## Appendix: Threshold voltage of a delta-doped HEMT with a buried gate

In a model with one donor plane and one electron level, the threshold voltage of a delta-doped high-electron-mobility transistor has a closed form. The model is solved here for a platinum gate that has sunk 3 nm into an InAlAs barrier, and its threshold is then compared with that of a channel of finite width.

### Premises and conventions

The coordinate $x$ runs from the lower face of the gate metal at $x=0$ into the semiconductor. The barrier ends at $x=d$. A plane of $N_\delta$ ionised donors per area lies at $x=d_\delta$, and the spacer between it and the channel has thickness $t=d-d_\delta$. There is no other fixed charge, the permittivity $\varepsilon$ is uniform, and the electric field vanishes below the channel.

The elementary charge $q$ is positive. Energies are electron energies, counted from the Fermi level of the grounded channel. The gate voltage $V_G$ puts the metal Fermi level at $-qV_G$. With the barrier height $\phi_B$ in volts, the barrier band edge at the metal is

$$U_0=q\phi_B-qV_G .$$

The band edge drops by $\Delta E_c>0$ from barrier to channel. The channel is a single electron plane at $x=d$ with one level, at $E_0$ above the channel band edge. Motion along the plane has effective mass $m$, and the temperature is zero. The threshold voltage $V_T$ is the gate voltage above which the electron density $n_s$ is positive.

### The three equations of the model

Let $U_1$ and $U_2$ be the barrier band edges at the donor plane and at $x=d$. Gauss's law at the two charged planes gives

$$\frac{U_0-U_1}{d_\delta}+\frac{U_2-U_1}{t}=\frac{q^2N_\delta}{\varepsilon},\qquad
\frac{U_2-U_1}{t}=\frac{q^2n_s}{\varepsilon}.$$

With two spin states, the electron plane has the constant density of states $D=m/(\pi\hbar^2)$. Its level lies at $U_2-\Delta E_c+E_0$, so an occupied level obeys

$$n_s=D\,(\Delta E_c-E_0-U_2).$$

These are three linear equations for $U_1$, $U_2$ and $n_s$.

### Closed solution

Subtracting the second equation from the first gives

$$U_1=U_0-\frac{q^2(N_\delta-n_s)d_\delta}{\varepsilon}.$$

Adding the rise $q^2n_st/\varepsilon$ across the spacer, and using $d_\delta+t=d$, gives

$$U_2=U_0-\frac{q^2N_\delta d_\delta}{\varepsilon}+\frac{q^2n_sd}{\varepsilon}.$$

The donors enter with the distance $d_\delta$ and the electrons with the distance $d$. Inserting $U_2$ into the occupation law yields

$$n_s=\frac{q\,(V_G-V_T)}{1/D+q^2d/\varepsilon}\quad (V_G\ge V_T),$$

$$\boxed{V_T=\phi_B-\frac{\Delta E_c}{q}+\frac{E_0}{q}-\frac{qN_\delta d_\delta}{\varepsilon}}$$

For $V_G<V_T$ the density is zero, because the empty level then lies at $q(V_T-V_G)>0$, above the Fermi level. At fixed $d_\delta$ and $E_0$ the total barrier thickness $d$ does not enter $V_T$. It enters the slope

$$\frac{dn_s}{dV_G}=\left(\frac{1}{qD}+\frac{qd}{\varepsilon}\right)^{-1}.$$

The reason is visible in the second equation: at $n_s=0$ the field in the spacer is zero, so a thicker spacer adds no potential drop.

### Sinking of the gate

Let the metal consume a thickness $s$ of the barrier while $\phi_B$, $N_\delta$ and $t$ stay fixed and the metal remains above the donor plane. Then $d_\delta$ and $d$ both shrink by $s$, and

$$\Delta V_T=+\frac{qN_\delta s}{\varepsilon}.$$

The shift is positive because the donor charge acts over a shorter distance to the metal.

### Numbers

All parameters other than the sinking depth are assumed, so the results belong to the model:

- donor density $N_\delta$ = 5 × 10¹² cm⁻², assumed
- relative permittivity 12.5, assumed
- barrier height $\phi_B$ = 0.8 V, assumed equal before and after sinking
- band offset $\Delta E_c$ = 0.5 eV and level energy $E_0$ = 0.05 eV, both assumed
- effective mass 0.05 electron masses, assumed
- donor plane 10 nm below the gate before sinking, assumed
- spacer 5 nm, assumed; a second structure has an assumed spacer of 2 nm

| Structure | $d_\delta$ (nm) | $d$ (nm) | $V_T$ (V) | $dn_s/dV_G$ (cm⁻² V⁻¹) | $n_s$ at $V_G=0$ (cm⁻²) |
|---|---|---|---|---|---|
| Before sinking | 10 | 15 | −0.374 | 3.77 × 10¹² | 1.41 × 10¹² |
| After sinking | 7 | 12 | −0.157 | 4.51 × 10¹² | 7.07 × 10¹¹ |
| After sinking, thinner spacer | 7 | 9 | −0.157 | 5.61 × 10¹² | 8.79 × 10¹¹ |

Sinking raises the threshold by 0.217 V, or 72.4 mV per nanometre. The last two rows have the same threshold and different slopes.

How do gate sinking and spacer thickness each change the way the channel fills with gate voltage? The plot shows $n_s$ against $V_G$ for the three structures, with the donor density fixed at 5 × 10¹² cm⁻². Sinking by 3 nm moves the onset to higher gate voltage and steepens the line, whereas thinning the spacer from 5 nm to 2 nm steepens it further but leaves the onset in place.

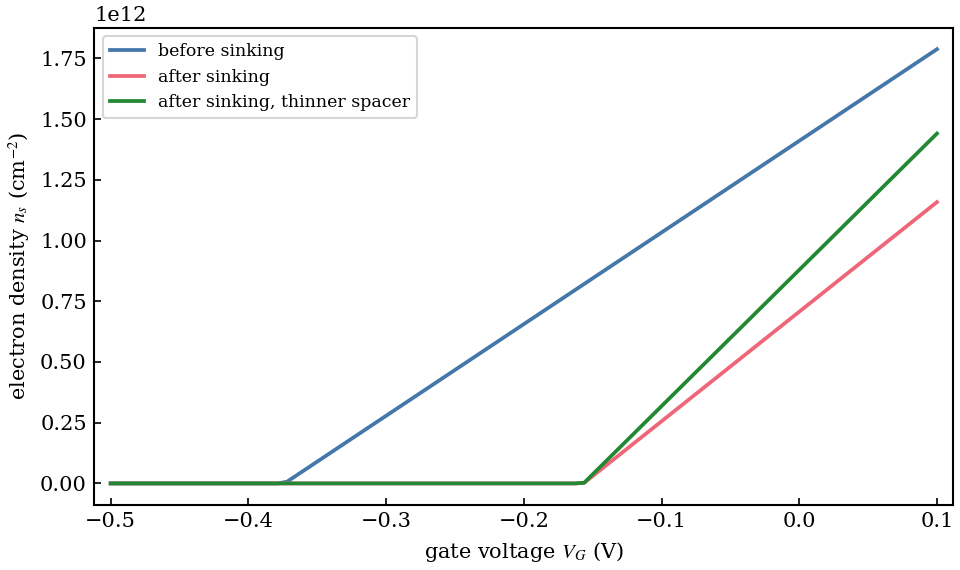

Setting $V_T=0$ gives the sinking depth at which the channel is just empty at zero gate voltage:

$$s_0=d_{\delta,0}-\frac{\varepsilon}{qN_\delta}\left(\phi_B-\frac{\Delta E_c-E_0}{q}\right),$$

where $d_{\delta,0}$ is the distance before sinking. Here $s_0$ is 5.16 nm, which exceeds the actual depth, so the channel of the sunk device still conducts at $V_G=0$.

The premise of ionised donors can be checked within the solution. For an occupied channel,

$$U_1=\Delta E_c-E_0-n_s\left(\frac1D+\frac{q^2t}{\varepsilon}\right).$$

A donor level at depth $E_D$ below the band edge is empty if $U_1>E_D$. At $V_G=0$ the three structures have $U_1$ = 0.280 eV, 0.365 eV and 0.382 eV. Each exceeds the assumed depth $E_D$ = 0.02 eV, so the donors are ionised.

### Comparison with the general statement

Now let the barrier hold any profile $N(x)$ of ionised donors, and let the channel extend from $d$ to $b$. The wave functions vanish at both ends of the channel, and the electrons interact through their mean electrostatic potential. Their density is $n_sp(x)$ with $\int_d^b p\,dx=1$. Integrating Poisson's equation twice, with zero field below $b$, gives the band edge without the offset:

$$U(x)=U_0-\frac{q^2}{\varepsilon}\int_0^d\min(x,x')N(x')\,dx'+\frac{q^2n_s}{\varepsilon}\int_d^b\min(x,x')\,p(x')\,dx'.$$

For $x\ge d$ the donor term is constant, since $\min(x,x')=x'$. The empty channel is therefore flat, and its lowest level lies at

$$U_0-\frac{q^2}{\varepsilon}\int_0^d x'N(x')\,dx'-\Delta E_c+E_0,$$

where $E_0$ is the lowest subband energy of the flat channel and depends on the channel alone. The electron term is nonnegative and cannot lower this level. Hence the channel stays empty as long as the level of the empty channel is not below the Fermi level. Once it is below, an empty channel is no longer in equilibrium. The threshold is thus

$$V_T=\phi_B-\frac{\Delta E_c}{q}+\frac{E_0}{q}-\frac{q}{\varepsilon}\int_0^d xN(x)\,dx .$$

For $N(x)=N_\delta\,\delta(x-d_\delta)$ the integral is $N_\delta d_\delta$, and the boxed result returns term by term. The shape $p(x)$ of the electron density has dropped out, which is why one electron plane suffices for the threshold. A uniformly doped slab with $N_\delta$ donors per area, centred at $d_\delta$ and lying inside the barrier, has the same first moment $N_\delta d_\delta$, and so the same threshold as the plane.